**Polyacrylic acid on silicon nitride: what uneven asperity timing does to the clear fraction**

Consider a model of silicon nitride polished in a ceria slurry, with polyacrylic acid as the adsorbed inhibitor. Each asperity contact leaves a fraction s of the adsorbed polymer in place, with 0 < s < 1. Between contacts, vacant sites refill at a first-order rate k, and contacts are so brief that no refilling occurs during them. Here T is a time, so kT is a dimensionless product and not a thermal energy.

**Where equal spacing enters**

Let c be the clear fraction of sites just after a contact. After a further time τ, the clear fraction has dropped to c exp(−kτ), and the polymer coverage is 1 − c exp(−kτ). The next contact leaves s times that coverage. The new clear fraction is therefore

c′ = 1 − s + s exp(−kτ) c.

Now assume that every interval equals T. The cycle then repeats when c′ = c, which gives

C₀ = (1 − s)/(1 − s q), with q = exp(−kT).

The assumption enters at c′ = c. If the intervals vary, c varies from contact to contact, and the quantity to find is its average.

**Dropping the assumption**

Let the intervals be independent draws from one distribution with mean T and standard deviation σ. Keep s and k fixed. The value of c just after a contact depends on earlier intervals, so it is independent of the interval that follows. Averaging the recursion therefore gives

⟨c′⟩ = 1 − s + s φ ⟨c⟩, with φ = ⟨exp(−kτ)⟩.

Since sφ < 1, repeated contacts bring the average to the steady value

C = (1 − s)/(1 − s φ).

The periodic formula keeps its form, with q replaced by φ.

To find the first correction, write τ = T + δ, where ⟨δ⟩ = 0 and ⟨δ²⟩ = σ². Expanding the exponential gives

φ ≈ q (1 + k²σ²/2).

The next term is of order (kσ)³ if ⟨|δ|³⟩ shrinks as σ³. Inserting φ into C and keeping the first order in k²σ² gives

ΔC = (1 − s) s q k²σ² / [2(1 − s q)²].

The correction is positive. The sign also holds beyond this expansion: the exponential is convex, so Jensen's inequality gives φ > q whenever the intervals vary, and C rises with φ.

**The time average moves the other way**

During one interval the clear fraction, integrated over time, is c[1 − exp(−kτ)]/k. Averaging this and dividing by the mean interval T gives the long-run time average

A = C(1 − φ)/(kT) = (1 − s)(1 − φ)/[kT(1 − s φ)].

Its first correction is

ΔA = −(1 − s)² q k²σ² / [2kT(1 − s q)²].

The opposite sign follows from the polymer balance. A contact strips on average (1 − s)(1 − φC), and refilling restores kTA per interval. In the steady state these are equal. Uneven timing raises φC, so contacts meet less polymer and strip less. Refilling must then fall too, and with it A.

**Size in the nitride model**

Take the assumed values s = 0.7, k = 400 s⁻¹ and T = 2 ms, so that kT = 0.80. Equal spacing gives C₀ = 0.4377 and a time average A₀ = 0.3013.

For the spread, take a gamma distribution of intervals with σ = vT. Its average is

φ = (1 + v²kT)^(−1/v²).

Two cases show the size of the effect.

• Moderate spread, with an assumed v = 0.3. The first correction is ΔC = 0.00578, or 1.3% of C₀. The full formula gives C = 0.4433, a shift of 0.00567. The time average falls to 0.2982.

• Contacts arriving independently at a constant mean rate. The intervals are then exponentially distributed, which is the case v = 1, and φ = 1/(1 + kT). The first correction gives ΔC = 0.0643, while the full formula gives C = 0.4909, a shift of 0.0533. The time average falls to 0.2727.

In both cases the first correction overstates the full shift in C. For the exponential case, use the full formula: C lies 12.2% above the periodic value, and A lies 9.47% below it.

The clear fraction relative to its equal-spacing value, C/C₀ just after a contact and A/A₀ over time, is plotted against the spread v for gamma-distributed intervals, with s = 0.7 and kT = 0.80 held fixed. As v grows, C rises and A falls. The first corrections follow the full curves at small v, then overstate both shifts.

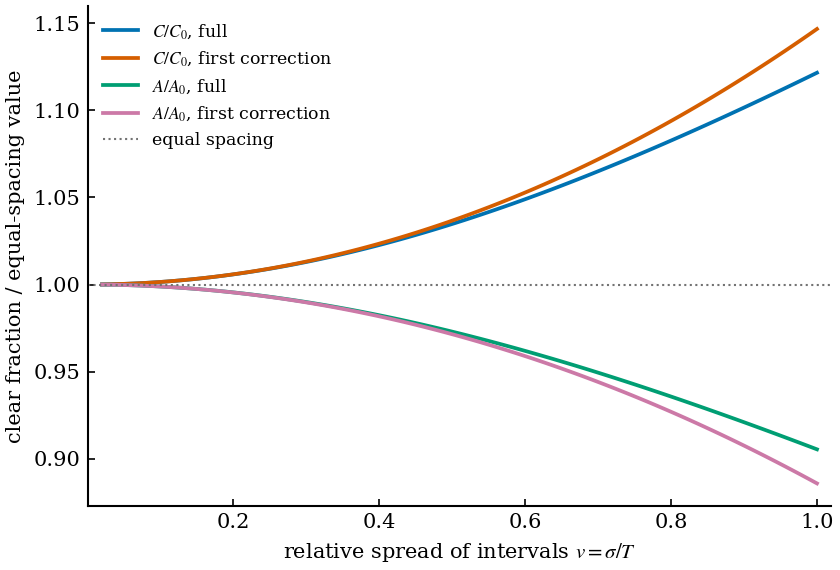

**Using the correction**

First decide which clear fraction controls nitride loss. If the loss per contact is proportional to the clear fraction just after that contact, use C; the periodic formula then underestimates the loss. If the loss rate is proportional to the instantaneous clear fraction throughout the interval, use A; the periodic formula then overestimates the loss. The same uneven timing thus shifts the predicted nitride loss in opposite directions under the two removal laws.